# Temperature coefficient of the permittivity: the Havinga–Bosman decomposition

Heating a dielectric at constant pressure changes its permittivity in three ways: its volume changes, its polarisability responds to the new volume, and its polarisability responds to temperature at fixed volume. This page derives

$$
\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial T}\right)_p = A+B+C ,
$$

$$
A=-\alpha_L,\qquad
B=\alpha_L\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T,\qquad
C=\frac13\left(\frac{\partial\ln\alpha}{\partial T}\right)_V ,
$$

shows how the three terms follow from measurable derivatives, and works through a model of NaCl.

## Conventions and premises

SI units are used. The logarithm of a quantity with a unit means the logarithm of its ratio to a fixed reference value.

| Symbol | Meaning |
|---|---|
| $\varepsilon$ | static relative permittivity |
| $V$ | volume of a fixed amount of material |
| $\alpha$ | polarisability of a sphere made of that amount, defined in step 1 |
| $\alpha_L=(\partial\ln L/\partial T)_p$ | linear expansion coefficient, $L$ being any length in the material |
| $\kappa=-(\partial\ln V/\partial p)_T$ | isothermal compressibility |

The premises are:

1. The material is homogeneous, and either isotropic or a cubic crystal. Its permittivity is then a scalar and its thermal expansion is the same in all directions.
2. The response to the field is linear, there is no free charge, and $\varepsilon>1$.
3. The stress is a hydrostatic pressure $p$. The material stays in one phase, in which $\varepsilon$ is a differentiable function of $T$ and $V$, and $V$ is a differentiable function of $T$ and $p$ with $\kappa>0$.

## Step 1: Polarisability of a sphere

Shape the material into a sphere of radius $R$ and volume $V=4\pi R^3/3$, and place it in vacuum in a uniform applied field $E_0$. Let $m$ be its induced dipole moment. Try the potentials

$$
\Phi_{\text{in}}=-E\,r\cos\theta,\qquad
\Phi_{\text{out}}=-E_0\,r\cos\theta+\frac{m\cos\theta}{4\pi\varepsilon_0 r^2}.
$$

Both satisfy Laplace's equation. The first is finite at the centre, and the second gives the applied field far away. With the abbreviation $s=m/(4\pi\varepsilon_0R^3)$, the conditions at $r=R$ are

$$
E=E_0-s \quad\text{(continuous potential)},\qquad
\varepsilon E=E_0+2s \quad\text{(continuous normal displacement)}.
$$

Adding twice the first equation to the second removes $s$:

$$
(\varepsilon+2)E=3E_0,\qquad E=\frac{3E_0}{\varepsilon+2},\qquad s=E_0-E=\frac{\varepsilon-1}{\varepsilon+2}\,E_0 .
$$

All conditions are met, so by the uniqueness theorem of electrostatics this is the solution. Define the polarisability by $m=\alpha E_0$. Since $m=4\pi\varepsilon_0R^3s=3\varepsilon_0Vs$,

$$
\boxed{\;\frac{\varepsilon-1}{\varepsilon+2}=\frac{\alpha}{3\varepsilon_0V}\;}
$$

This has the form of the Clausius–Mossotti relation. Here it follows from macroscopic electrostatics and the definition of $\alpha$, without a model of the atoms. Because $\varepsilon$ is static, $\alpha$ includes the displacement of ions as well as that of electrons.

The link to the local field follows from the solution for $E$. With the polarisation $P=\varepsilon_0(\varepsilon-1)E$,

$$
E_0=\frac{\varepsilon+2}{3}E=E+\frac{\varepsilon-1}{3}E=E+\frac{P}{3\varepsilon_0}.
$$

The applied field $E_0$ therefore equals the Lorentz field inside the sphere. If the sphere holds $N$ formula units, $\alpha/N$ is the mean dipole moment per formula unit divided by the Lorentz field.

## Step 2: Logarithmic differential

Take the logarithm of the boxed relation:

$$
\ln\frac{\varepsilon-1}{\varepsilon+2}=\ln\alpha-\ln V-\ln(3\varepsilon_0).
$$

The differential of the left side is

$$
\left(\frac{1}{\varepsilon-1}-\frac{1}{\varepsilon+2}\right)d\varepsilon
=\frac{3\,d\varepsilon}{(\varepsilon-1)(\varepsilon+2)} .
$$

The last term on the right is constant, so

$$
\frac{d\varepsilon}{(\varepsilon-1)(\varepsilon+2)}=\frac13\left(d\ln\alpha-d\ln V\right). \tag{1}
$$

Equation (1) holds for any small change of state allowed by the premises. The following steps apply it along different paths.

## Step 3: Heating at constant pressure

Along a path of constant pressure, equation (1) gives

$$
\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial T}\right)_p
=\frac13\left[\left(\frac{\partial\ln\alpha}{\partial T}\right)_p-\left(\frac{\partial\ln V}{\partial T}\right)_p\right].
$$

Expansion is the same in all directions, so $V\propto L^3$ and

$$
\left(\frac{\partial\ln V}{\partial T}\right)_p=3\alpha_L .
$$

By premise 3 and the boxed relation, $\alpha$ is a function of $T$ and $V$. The chain rule then gives

$$
\left(\frac{\partial\ln\alpha}{\partial T}\right)_p
=\left(\frac{\partial\ln\alpha}{\partial T}\right)_V
+3\alpha_L\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T .
$$

Insert both expressions and multiply out the factor $1/3$:

$$
\boxed{\;\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial T}\right)_p
=\underbrace{-\alpha_L}_{A}
+\underbrace{\alpha_L\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T}_{B}
+\underbrace{\frac13\left(\frac{\partial\ln\alpha}{\partial T}\right)_V}_{C}\;}
$$

The terms have distinct meanings:

- **A** is the effect of volume at fixed $\alpha$. For $\alpha_L>0$, the same polarisability is spread over a larger volume, which lowers $\varepsilon$.
- **B** is the change of $\alpha$ caused by thermal expansion.
- **C** is the change of $\alpha$ with temperature at fixed volume.

At constant volume $d\ln V=0$, and equation (1) gives

$$
\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial T}\right)_V=C .
$$

Thus $C$ is the whole effect of heating in a rigid container, and $A+B$ is the whole effect of expansion.

## Step 4: Getting the terms from measurable derivatives

Write $g=(\partial\ln\alpha/\partial\ln V)_T$, so that $A+B=-\alpha_L(1-g)$. Along an isotherm, $d\ln V=-\kappa\,dp$ and $d\ln\alpha=-g\kappa\,dp$. Equation (1) becomes

$$
\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial p}\right)_T
=\frac{\kappa}{3}(1-g). \tag{2}
$$

Solve equation (2) for $1-g$ and insert the result in $A+B$:

$$
\boxed{\;A+B=-\frac{3\alpha_L}{\kappa}\,\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left(\frac{\partial\varepsilon}{\partial p}\right)_T\;}
$$

Subtracting this from the full sum isolates $C$:

$$
C=\frac{1}{(\varepsilon-1)(\varepsilon+2)}\left[\left(\frac{\partial\varepsilon}{\partial T}\right)_p+\frac{3\alpha_L}{\kappa}\left(\frac{\partial\varepsilon}{\partial p}\right)_T\right]. \tag{3}
$$

The five quantities $\varepsilon$, $\alpha_L$, $\kappa$, $(\partial\varepsilon/\partial T)_p$ and $(\partial\varepsilon/\partial p)_T$ therefore fix all three terms. Equation (2) also gives a sign rule: if pressure lowers $\varepsilon$, then $g>1$. The polarisability then grows by a larger fraction than the volume does on isothermal expansion. For $\alpha_L>0$ this makes $A+B$ positive.

## Step 5: The limit of large permittivity

The temperature coefficient of the permittivity is

$$
TC_\varepsilon=\frac1\varepsilon\left(\frac{\partial\varepsilon}{\partial T}\right)_p
=\frac{(\varepsilon-1)(\varepsilon+2)}{\varepsilon}(A+B+C).
$$

For $\alpha_L\neq0$ let $\delta=(B+C)/\alpha_L$. Then $A+B+C=-\alpha_L(1-\delta)$, and

$$
\frac{TC_\varepsilon}{-\alpha_L\varepsilon}=(1-\delta)\left(1+\frac1\varepsilon-\frac{2}{\varepsilon^2}\right).
$$

If $|\delta|\ll1$ and $\varepsilon\gg1$, both factors are close to one and

$$
TC_\varepsilon\approx-\alpha_L\varepsilon .
$$

A large permittivity alone does not give this rule, because the ratio tends to $1-\delta$ as $\varepsilon\to\infty$ at fixed $\delta$. For $\alpha_L>0$, the coefficient $TC_\varepsilon$ is positive when $B+C>\alpha_L$.

## Numerical illustration: a model of NaCl

The permittivity and elastic constants are compiled values for NaCl at 300 K. The other three inputs are assumed parameters, so the resulting terms belong to the model. The elastic constants are taken as isothermal and referred to zero pressure.

| Input | Value | Origin |
|---|---|---|
| $\varepsilon$ | 5.895 | compiled, Carl Andeen 1970 |
| $c_{11}$ | 49.5 GPa | compiled, X. Wang et al. 2016 |
| $c_{12}$ | 13.11 GPa | compiled, X. Wang et al. 2016 |
| $\alpha_L$ | 4 × 10⁻⁵ per K | assumed |
| $(\partial\varepsilon/\partial p)_T$ | −0.6 per GPa | assumed |
| $(\partial\varepsilon/\partial T)_p$ | 2 × 10⁻³ per K | assumed |

**Compressibility.** A small pressure $dp$ produces the same strain $e$ along each cubic axis. Hooke's law gives $-dp=(c_{11}+2c_{12})e$, and the volume changes by $d\ln V=3e$. Hence

$$
\kappa=\frac{3}{c_{11}+2c_{12}},
$$

which is 0.0396 per GPa.

**Common factor.** The product $(\varepsilon-1)(\varepsilon+2)$ is 38.6.

**Separation.** The assumed temperature derivative divided by this factor gives $A+B+C$. The pressure formula of step 4 gives $A+B$. Subtracting $A=-\alpha_L$ from $A+B$ leaves $B$, and subtracting $A+B$ from the full sum leaves $C$.

| Term | Value per K |
|---|---|
| $A+B+C$ | 5.18 × 10⁻⁵ |
| $A+B$ | 4.70 × 10⁻⁵ |
| $A$ | −4.00 × 10⁻⁵ |
| $B$ | 8.70 × 10⁻⁵ |
| $C$ | 4.73 × 10⁻⁶ |

The volume exponent is $g=B/\alpha_L$, or 2.18. It exceeds one, as the sign rule requires for a negative pressure derivative. In this model $C$ is positive and less than a tenth of $B$.

The sign of $C$ depends on a difference between two contributions. With the other inputs fixed, equation (3) gives $C=0$ at a pressure derivative of −0.660 per GPa, and a more negative derivative makes $C$ negative.

The terms $A$, $B$ and $C$ are compared with their sum in the plot as the pressure derivative varies, with $\varepsilon$ fixed at 5.895, $\alpha_L$ at 4 × 10⁻⁵ per K, $\kappa$ at 0.0396 per GPa and $(\partial\varepsilon/\partial T)_p$ at 2 × 10⁻³ per K. A more negative pressure derivative raises $B$ and lowers $C$ by the same amount, while $A$ and the sum stay constant. The vertical line marks the pressure derivative at which $C$ changes sign.

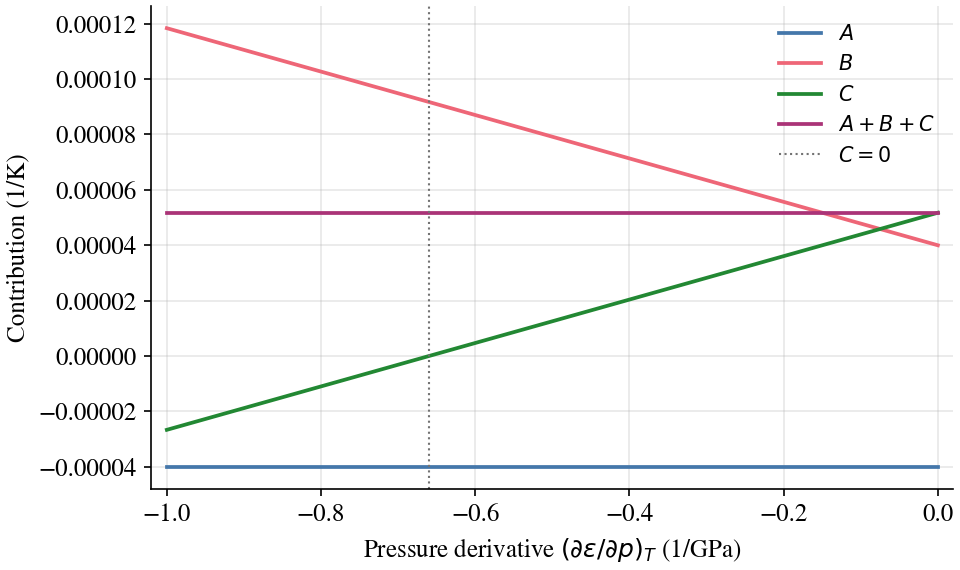

**Comparison with the large-permittivity rule.** The model has $TC_\varepsilon$ equal to 3.39 × 10⁻⁴ per K, whereas $-\alpha_L\varepsilon$ is −2.36 × 10⁻⁴ per K. The signs differ because $\delta=(B+C)/\alpha_L$ is 2.29, which is greater than one: the growth of the polarisability on heating outweighs the dilution by expansion.